# Resonant gain in pulsed photothermal force microscopy: one mode, one kick per period

A thin fluorocarbon etch residue lies on SiO₂ under the tip of a force microscope. In the model used here, the residue absorbs each infrared pulse, expands, and pushes the tip. The push sets one contact resonance of the cantilever ringing. If the next pulse arrives exactly one period later, it adds to the ringing that is left. The question is how large the steady ringing becomes compared with the ringing after a lone pulse.

Cover the text below each **Predict** prompt until you have an answer.

## 1. The model and its conventions

Let $x(t)$ be the displacement of the contact mode and $m$ its effective mass. Between pushes the mode obeys

$$\ddot x+2\gamma\dot x+\omega_0^2x=0,\qquad \gamma<\omega_0 .$$

It rings at the damped angular frequency $\omega_d=\sqrt{\omega_0^2-\gamma^2}$. Three conventions fix the rest:

- The period is $T=2\pi/\omega_d$, and the laser fires once per $T$.
- The quality factor is $Q=\omega_d/(2\gamma)$.
- Each push is a momentary impulse $J$. It raises the velocity by $u=J/m$ and leaves the displacement unchanged.

All pulses are identical, and $\gamma$ and $\omega_0$ do not change with amplitude.

The setting has $Q=$ 30. For a scale in time and length, take an assumed period of 4 × 10⁻⁶ s and an assumed single-pulse amplitude of 0.02 nm. The gain depends on neither of these two values, as the derivation will show.

## 2. One pulse

Start from rest. Just after the impulse, $x=0$ and $\dot x=u$. The solution is

$$x_1(t)=a_1e^{-\gamma t}\sin\omega_dt,\qquad a_1=\frac{u}{\omega_d}=\frac{J}{m\omega_d}.$$

The single-pulse amplitude is defined as $a_1$, the value of the envelope $a_1e^{-\gamma t}$ just after the pulse.

**Predict.** Wait exactly one period. What are the displacement and the velocity at that moment?

The sine has returned to zero, so $x_1(T)=0$. The velocity is

$$\dot x_1(T)=u\,e^{-\gamma T}=r\,u .$$

The definition of $Q$ gives $\gamma T=2\pi\gamma/\omega_d=\pi/Q$, hence

$$r=e^{-\pi/Q}.$$

For the residue, $r=$ 0.9006. The mode is back in the state that followed the first impulse, reduced by the factor $r$.

This makes the model very small. At each firing the displacement is zero, so a single number, the velocity, describes the whole state. Dividing it by $\omega_d$ turns it into an amplitude.

## 3. Many pulses

Let $a_n$ be the amplitude just after pulse number $n$.

**Predict.** Write $a_{n+1}$ in terms of $a_n$ before reading on.

During one period the old amplitude shrinks to $ra_n$. The new impulse then adds $a_1$, with the same sign, because the mode passes through zero in the direction of the push:

$$a_{n+1}=r\,a_n+a_1 .$$

Starting from $a_1$, repeated use gives a finite geometric series:

$$a_n=a_1\left(1+r+r^2+\dots+r^{n-1}\right)=a_1\,\frac{1-r^n}{1-r}.$$

Since $0<r<1$, the term $r^n$ dies out, and the amplitude settles at

$$\boxed{\,G=\frac{a_\infty}{a_1}=\frac{1}{1-e^{-\pi/Q}}\,}$$

The same value follows without the series. In the steady state the amplitude repeats, so $a_\infty=ra_\infty+a_1$, and solving for $a_\infty$ gives the boxed result.

The ratio does not depend on where in the period the displacement is read. In the steady state, with $t$ counted from the latest pulse,

$$x(t)=G\,a_1e^{-\gamma t}\sin\omega_dt=G\,x_1(t),\qquad 0\le t<T .$$

The whole trace over one period is the first period of the single-pulse trace, enlarged by $G$. The highest displacement is therefore enlarged by $G$ too.

## 4. Numbers for the residue

With $Q=$ 30, the gain is $G=$ 10.06. The assumed single-pulse amplitude of 0.02 nm grows to 0.201 nm.

**Predict.** After $n=Q$ pulses, what fraction of the steady amplitude has been reached? Does the answer depend on $Q$?

The fraction is $a_n/a_\infty=1-r^n=1-e^{-\pi n/Q}$. At $n=Q$ it equals $1-e^{-\pi}=$ 0.957, for any whole-number $Q$. The build-up looks like this:

| Pulses $n$ | $a_n/a_1$ | Amplitude (nm) |
|---:|---:|---:|
| 1 | 1 | 0.02 |
| 2 | 1.90 | 0.0380 |
| 5 | 4.10 | 0.0820 |
| 10 | 6.53 | 0.131 |
| 30 | 9.62 | 0.192 |
| steady | 10.1 | 0.201 |

To come within a relative tolerance $\varepsilon$ of the steady value, $e^{-\pi n/Q}\le\varepsilon$ is needed, so

$$n\ge\frac{Q}{\pi}\ln\frac1\varepsilon .$$

For $\varepsilon=$ 0.01 the first sufficient whole number is 44 pulses. In the model, the last of them comes 1.72 × 10⁻⁴ s after the first.

## 5. Large Q, and the meaning of Q/π

Set $y=\pi/Q$. For small $y$,

$$1-e^{-y}=y\left(1-\frac y2+\frac{y^2}{6}-\dots\right),$$

and the reciprocal is

$$G=\frac1y+\frac12+\frac{y}{12}+\dots=\frac Q\pi+\frac12+\frac{\pi}{12Q}+\dots$$

**Predict.** As $Q$ grows, does the difference $G-Q/\pi$ vanish?

It does not. It tends to $\tfrac12$. What tends to one is the ratio $G/(Q/\pi)$. In this sense the gain approaches $Q/\pi$.

The full gain stays above $Q/\pi$ throughout, and the gap between them narrows towards $\tfrac12$ instead of closing. The plot shows the boxed gain against $Q$ for one pulse per period, together with $Q/\pi$ and $Q/\pi+\tfrac12$. The form with the added $\tfrac12$ falls short of the gain at small $Q$ and nearly merges with it as $Q$ grows.

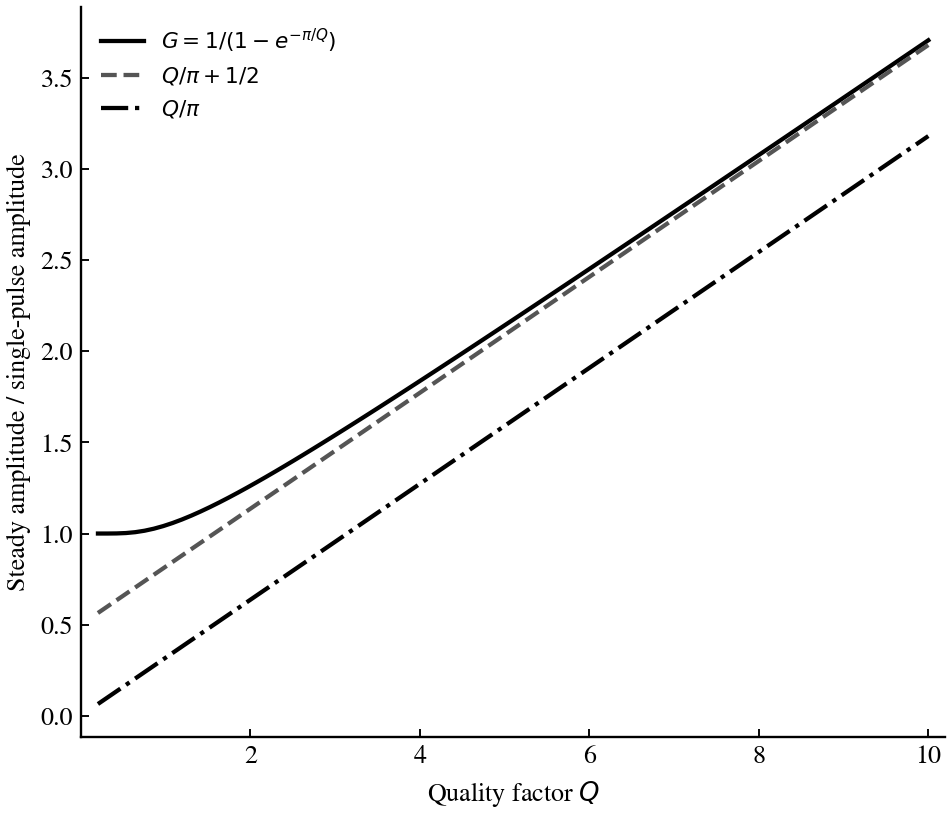

| Expression | Value at $Q=$ 30 |
|---|---:|
| $Q/\pi$ | 9.5493 |
| $Q/\pi+\tfrac12$ | 10.049 |
| $1/(1-e^{-\pi/Q})$ | 10.058 |

The leading term alone lies below the full gain by 5.1%.

There is a direct reading of $Q/\pi$. In the steady state the envelope starts each period at $Ga_1$ and falls to $rGa_1$. From $G=1/(1-r)$ it follows that $rG=G-1$. The envelope thus drops by exactly $a_1$, which is what the next pulse restores. Its time average over the period is

$$\frac1T\int_0^TGa_1e^{-\gamma t}\,dt=Ga_1\,\frac{1-r}{\gamma T}=\frac{a_1}{\gamma T}=\frac{Q}{\pi}\,a_1 .$$

So $G$ is the top of the steady envelope in units of $a_1$, $G-1$ is its bottom, and $Q/\pi$ is its mean. Here these are 10.1, 9.06 and 9.55.

The amplitude decay time $1/\gamma=QT/\pi$ gives a second reading: $Q/\pi$ is the number of periods in one decay time. For the assumed period, the decay time is 3.82 × 10⁻⁵ s.

## 6. What a lock-in amplifier reports

Suppose the instrument reports the amplitude of the first harmonic at the pulse rate,

$$B=\frac2T\left|\int_0^Tx(t)\,e^{-i\omega_dt}\,dt\right| .$$

**Predict.** Will $B/a_1$ lie nearer to $G$ or to $Q/\pi$?

Write the sine as two exponentials and use $\omega_dT=2\pi$:

$$\int_0^Te^{-\gamma t}\sin(\omega_dt)\,e^{-i\omega_dt}\,dt=\frac{1-r}{2i}\left(\frac1\gamma-\frac1{\gamma+2i\omega_d}\right)=\frac{(1-r)\,\omega_d}{\gamma(\gamma+2i\omega_d)} .$$

Multiplying by $Ga_1$ cancels the factor $1-r$. With $\gamma/\omega_d=1/(2Q)$, the modulus gives

$$\frac{B}{a_1}=\frac{Q/\pi}{\sqrt{1+1/(16Q^2)}} .$$

For the residue this is 9.5490, next to $Q/\pi=$ 9.5493. The harmonic reading follows the mean of the envelope, and the boxed gain describes the envelope just after a pulse. A stated gain therefore needs a stated amplitude.

## 7. Comparison with the general statement

The impulse model assumed a push of no duration. Now let the push have any shape, provided that it is the same each time and ends at a time $\tau\le T$ after it starts.

**Predict.** Does the gain of the ringing depend on the shape of the push?

Let $y_1(t)$ be the response to a lone push that starts at $t=0$. Once the push has ended, the motion is free:

$$y_1(t)=e^{-\gamma t}\left(A\cos\omega_dt+B'\sin\omega_dt\right),\qquad t\ge\tau .$$

The shape of the push enters through the constants $A$ and $B'$. One period later the cosine and the sine repeat, so $y_1(t+T)=r\,y_1(t)$. The equation of motion is linear, so responses add. For $\tau\le t\le T$ after the start of the latest push, the steady displacement is

$$\sum_{k=0}^{\infty}y_1(t+kT)=y_1(t)\sum_{k=0}^{\infty}r^k=G\,y_1(t).$$

The ringing is enlarged by the same $G$ as in the impulse model. The smallest model thus gives the general factor exactly, not as an approximation for short pushes.

A numerical case confirms this. Let a constant force act for a time $T/(2\pi)$ in each period, and start from rest. The displacement at the end of period number 400 divided by that at the end of the first period is 10.058. The formula gives 10.058.

While the push is still acting, the factor does not carry over. At the start of a lone push the displacement and velocity are zero, whereas in the steady state the ringing left by earlier pushes is present.

## 8. Where the extra energy comes from

**Predict.** Each pulse delivers the same impulse. Does it also deliver the same energy?

Return to the impulse model. At each firing $x=0$, so the energy is purely kinetic and proportional to the square of the amplitude. A first pulse raises it from $0$ to $E_1=\tfrac12mu^2$. A pulse in the steady state raises the amplitude from $(G-1)a_1$ to $Ga_1$, and so delivers

$$\Delta E=E_1\left[G^2-(G-1)^2\right]=(2G-1)\,E_1 .$$

For the residue this is 19.1 times $E_1$. The same impulse does more work on a mode that is already moving in its direction. In the steady state, damping removes exactly this energy during each period.

## 9. Residue against bare oxide

Let the single-pulse amplitudes be $a_R$ on the residue and $a_S$ on bare SiO₂, and let the laser be tuned to the local period at each place. The ratio of the steady amplitudes is

$$\frac{G(Q_R)\,a_R}{G(Q_S)\,a_S}.$$

**Predict.** When does resonant driving leave the contrast unchanged?

It does so when $Q_R=Q_S$, because $G$ then cancels.

Now take $Q_R=$ 30 and an assumed $Q_S=$ 24, with equal single-pulse amplitudes. The steady amplitudes then differ by a factor of 1.23, although the pulses produce the same $a_1$ at both places. Dividing each steady amplitude by its own $G$ removes this false contrast.

## 10. Problems

**Problem 1.** The laser is switched off. Ten periods later the envelope has fallen to 0.4 of its value. Find $Q$ and $G$.

*Solution.* The decay gives $r^{10}=$ 0.4, so $r=$ 0.9124. Then $Q=\pi/\ln(1/r)=$ 34.3 and $G=1/(1-r)=$ 11.4. The gain follows from the ring-down alone.

**Problem 2.** The laser fires once every two periods, with $Q=$ 30. What is the gain just after a pulse?

*Solution.* Between pulses the amplitude shrinks by $r^2$. The steady condition $a=r^2a+a_1$ gives

$$\frac a{a_1}=\frac1{1-r^2}=\frac{G}{1+r},$$

which is 5.29. Since $r<1$, more than half of $G$ survives with half as many pulses.

**Problem 3.** The laser fires once every one and a half periods. Predict first whether the gain is above or below one.

*Solution.* After one and a half periods the displacement is again zero, but the velocity is reversed and reduced by $r^{3/2}$. Each impulse opposes the remaining motion. The steady condition $a=-r^{3/2}a+a_1$ gives

$$\frac a{a_1}=\frac1{1+r^{3/2}},$$

which is 0.539. The denominator exceeds one, so the steady amplitude is smaller than that of a lone pulse. The gain comes from pulses that arrive in step with the ringing.

**Problem 4.** A colleague defines $Q_0=\omega_0/(2\gamma)$ instead. Rewrite the gain for firing once per damped period.

*Solution.* From $\omega_0^2=\omega_d^2+\gamma^2$ it follows that $Q_0^2=Q^2+\tfrac14$. Hence

$$G=\frac1{1-\exp\!\left(-\pi/\sqrt{Q_0^2-\tfrac14}\right)} .$$